# Dropping spherical symmetry from the Gaussian extent

## The result, and where the assumption enters

I use atomic units (lengths in bohr, exponents in bohr$^{-2}$) and the kernel $1/r_{12}$, and I measure errors relative to $1/R$. A unit s-Gaussian charge is $g_p(\mathbf r)=(p/\pi)^{3/2}e^{-pr^2}$, with Fourier transform $e^{-k^2/4p}$. Two such charges with centres a distance $R$ apart repel with

$$f(R)=\frac{2}{\pi}\int_0^\infty e^{-k^2/4\alpha}\,\frac{\sin kR}{kR}\,dk=\frac{\operatorname{erf}x}{R},\qquad \alpha=\frac{pq}{p+q},\quad x=\sqrt\alpha\,R. \tag{1}$$

Setting $q=p$ and $R\to0$ gives the self-repulsion $\sqrt{2p/\pi}$. The Schwarz inequality then gives $f\le\sqrt{2/\pi}\,(pq)^{1/4}$, a bound independent of $R$.

The point-charge value $1/R$ is in error by $\operatorname{erfc}x$. For a tolerance $\varepsilon$ I define

$$x_0=\operatorname{erfc}^{-1}\varepsilon,\qquad r_p=\frac{x_0}{\sqrt p},\qquad r_q=\frac{x_0}{\sqrt q},\qquad s=r_p+r_q .$$

Since $\alpha^{-1/2}=\sqrt{1/p+1/q}\le p^{-1/2}+q^{-1/2}$, the condition $R>s$ implies $x>x_0$ and an error below $\varepsilon$. I take $R\le s$ as the near field of the continuous fast multipole method (CFMM). For $R>s$, the factor $1/(R-s)$ of distance-including (QQR) estimates lies above $f$.

The assumption I examine is that both charges are spherical. It enters in (1): the transforms depend on $|\mathbf k|$ alone, so the angular integral reduces to $\sin kR/kR$. The one function $\operatorname{erfc}x$ then measures two things, the departure from point charges and the departure from the full multipole expansion. For a nonspherical charge I have to compute these separately.

## Replacing one charge by a $p_z$ density

I keep $g_q$ and replace $g_p$ by the square of a normalised primitive $z\,e^{-pr^2/2}$. Differentiating the Gaussian twice shows that this unit charge is

$$\rho(\mathbf r)=2pz^2g_p(\mathbf r)=\left(1+\frac{1}{2p}\frac{\partial^2}{\partial z^2}\right)g_p(\mathbf r).$$

It is even under inversion and has no dipole. Its second moments are $\langle z^2\rangle=3/(2p)$ along the axis and $1/(2p)$ in each transverse direction, so its quadrupole moment is $\langle r^2P_2\rangle=1/p$, with $P_2$ the second Legendre polynomial.

Let $\mathbf R$ join the centres, with component $Z=R\cos\theta$ along the orbital axis. The repulsion is linear in the density, and the second derivative can be moved onto the centre:

$$V=\left(1+\frac1{2p}\frac{\partial^2}{\partial Z^2}\right)f,\qquad \frac{\partial^2f}{\partial Z^2}=f''\cos^2\theta+\frac{f'}{R}\sin^2\theta .$$

With the abbreviations $E=\operatorname{erfc}x$ and $G=(2/\sqrt\pi)\,x\,e^{-x^2}$, the radial derivatives are

$$\frac{f'}{R}=\frac{G-\operatorname{erf}x}{R^3},\qquad f''=\frac{2\operatorname{erf}x-2(1+x^2)G}{R^3}.$$

Writing $P_2=(3\cos^2\theta-1)/2$, I obtain

$$RV=\operatorname{erf}x+\frac{P_2\,(\operatorname{erf}x-G)-x^2G\cos^2\theta}{pR^2}. \tag{2}$$

Next I separate powers of $R$ from terms with Gaussian decay. With $\lambda=\alpha/p=q/(p+q)$, so that $1/(pR^2)=\lambda/x^2$,

$$V=\frac1R\left[1+\frac{P_2}{pR^2}-\Delta\right],\qquad \Delta=E+\lambda\left[G\cos^2\theta+P_2\,\frac{E+G}{x^2}\right]. \tag{3}$$

The first correction to the point-charge law is the quadrupole energy $P_2/(pR^3)$, and for this density the multipole series ends there. The remainder $\Delta$ is the penetration error, which is left after all multipoles have been included.

## Consequences for the extent

**Point charges.** The relative quadrupole correction is independent of $q$ and decays as a power of $R$. On the axis it falls to $\varepsilon$ at $R=1/\sqrt{p\varepsilon}$. The condition $R>s$ therefore no longer guarantees point-charge behaviour, and the far field has to carry the quadrupole.

**The near-field boundary.** Because $|P_2|\le1$ and $\cos^2\theta\le1$, the magnitude of $\Delta$ is largest on the axis, where it equals

$$\Delta_0=(1-\lambda)E+\lambda D,\qquad D(x)=(E+G)\left(1+\frac1{x^2}\right). \tag{4}$$

At large $x$, $G/E$ approaches $2x^2$, so $D\approx2x^2E$. For a very tight partner, $q\to\infty$, the boundary $R=s$ has $\lambda\to1$ and $x\to x_0$. The penetration error there is $D(x_0)$, which exceeds $\varepsilon$.

To repair the criterion I use $E<D$, which gives $|\Delta|\le D$ for every direction and every $q$. The function $D$ decreases monotonically, since $d(E+G)/dx=-(4/\sqrt\pi)\,x^2e^{-x^2}$. Defining $x_1$ by $D(x_1)=\varepsilon$, I have $|\Delta|<\varepsilon$ whenever

$$R>x_1\sqrt{\frac1p+\frac1q}. \tag{5}$$

Additive extents $x_1/\sqrt p$ and $x_1/\sqrt q$ are sufficient for (5). Combining $D\approx2x^2E$ with $E(x_0+\delta)\approx\varepsilon\,e^{-2x_0\delta}$ gives the leading shift at small $\varepsilon$:

$$x_1-x_0\approx\frac{\ln(2x_0^2)}{2x_0}. \tag{6}$$

**The distance factor.** The combination $\operatorname{erf}x-G=1-(E+G)$ rises from 0 to 1, so (2) gives $RV\le1+1/(pR^2)$. If $x_0\ge1$ and $R>s$, then $sR>r_p^2\ge1/p$, and hence

$$V\le\frac1R\left(1+\frac1{pR^2}\right)<\frac1R\left(1+\frac sR\right)<\frac1{R-s}.$$

For unit charges the QQR distance factor thus remains an upper bound on the repulsion, with the original extents.

## Size for water above a graphene flake

I place the oxygen atom at the height $h=$ 6 bohr, directly above a carbon atom whose $p_z$ axis is normal to the flake. Then $R=h$ and $\theta=0$. The model has two carbon densities $\rho$, with assumed exponents $p=$ 0.4 and 1. It represents the water by spherical densities on oxygen, with assumed exponents $q=$ 2 (valence-like) and 100 (core-like). I also assume the tolerance $\varepsilon=$ 10⁻⁶, for which $x_0=$ 3.46. The numbers below belong to this model.

| Pair | $p$ | $q$ | $s$ (bohr) | $x$ | Spherical error $E$ | Penetration $\Delta_0$ | Quadrupole $1/(ph^2)$ |
|---|---|---|---|---|---|---|---|
| A | 0.4 | 2 | 7.91 | 3.46 | 9.63 × 10⁻⁷ | 2.27 × 10⁻⁵ | 0.0694 |
| B | 0.4 | 100 | 5.81 | 3.79 | 8.51 × 10⁻⁸ | 2.78 × 10⁻⁶ | 0.0694 |
| C | 1 | 2 | 5.90 | 4.90 | 4.26 × 10⁻¹² | 1.49 × 10⁻¹⁰ | 0.0278 |
| D | 1 | 100 | 3.80 | 5.97 | 3.09 × 10⁻¹⁷ | 2.30 × 10⁻¹⁵ | 0.0278 |

The quadrupole raises the repulsion by 6.94 % of $1/h$ for the diffuse carbon density and by 2.78 % for the tighter one. In energy these are 315 meV and 126 meV per pair of unit charges. Both relative corrections exceed the tolerance by more than four orders of magnitude. The diffuse density has an extent of 5.47 bohr, yet its quadrupole term falls to $\varepsilon$ at 1580 bohr.

The rule $R>s$ puts A in the near field and B, C and D in the far field. With the quadrupole included, C and D meet the tolerance. Pair B does not: its penetration error is 32.6 times the spherical value and 2.8 times $\varepsilon$. In the limit of a tight partner at the boundary, the error would be 28.0 times $\varepsilon$.

Solving $D(x_1)=\varepsilon$ gives $x_1=$ 3.92, which lengthens the extents by 13 %. The shift $x_1-x_0$ is 0.465, and the leading form (6) gives 0.459. Criterion (5) assigns A and B to the near field and leaves C and D in the far field, in agreement with the penetration column. The distance factor $1/(h-s)$ exceeds $V$ by factors of 30, 61 and 2.7 for B, C and D.

The quadrupole term barely falls over a range of heights in which $\Delta_0$ and $E$ drop through the tolerance, as the plot shows for pair B on the axis ($p=$ 0.4, $q=$ 100). At the original boundary $s=$ 5.81 bohr, $E$ is already below $\varepsilon$ but $\Delta_0$ is not. Criterion (5) moves the boundary to 6.22 bohr, just beyond the point where $\Delta_0$ crosses $\varepsilon$.

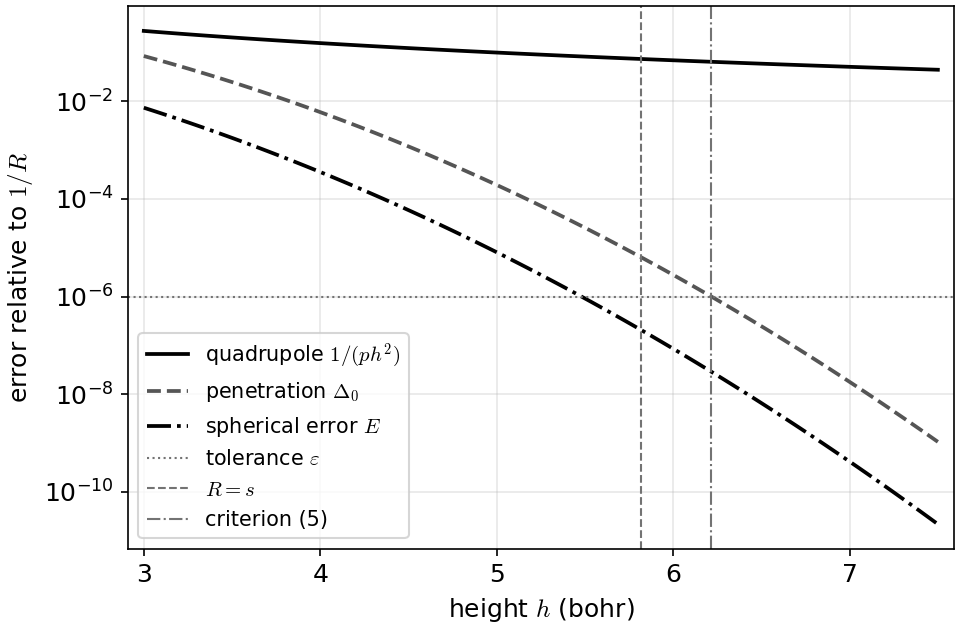

## Summing over the flake

The factor $P_2$ changes sign at the lateral distance $\sqrt2\,h=$ 8.49 bohr, so the outer carbon atoms offset the inner ones. To sum them I spread the carbon centres uniformly, with areal density $n$, over a disc of radius $L$ centred beneath the oxygen. A ring has area $2\pi R\,dR$ and $\cos\theta=h/R$, and the rim lies at $R_L=\sqrt{L^2+h^2}$. The monopole and quadrupole terms of (3) sum to

$$U_0=2\pi n\,(R_L-h),\qquad U_2=\frac{\pi n}{p}\int_h^{R_L}\left(\frac{3h^2}{R^4}-\frac1{R^2}\right)dR=\frac{\pi nL^2}{pR_L^3}.$$

Their ratio is independent of $n$:

$$\frac{U_2}{U_0}=\frac{R_L+h}{2pR_L^3}.$$

It tends to the single-site value $1/(ph^2)$ as $L\to0$ and falls as $1/(2pL^2)$ for a large disc. For an assumed radius $L=$ 12 bohr it is 1.01 % for the diffuse density and 0.402 % for the tighter one. Summing over the disc reduces the relative correction by a factor of 6.9 from its single-site value, and both sums remain more than a thousand times the tolerance.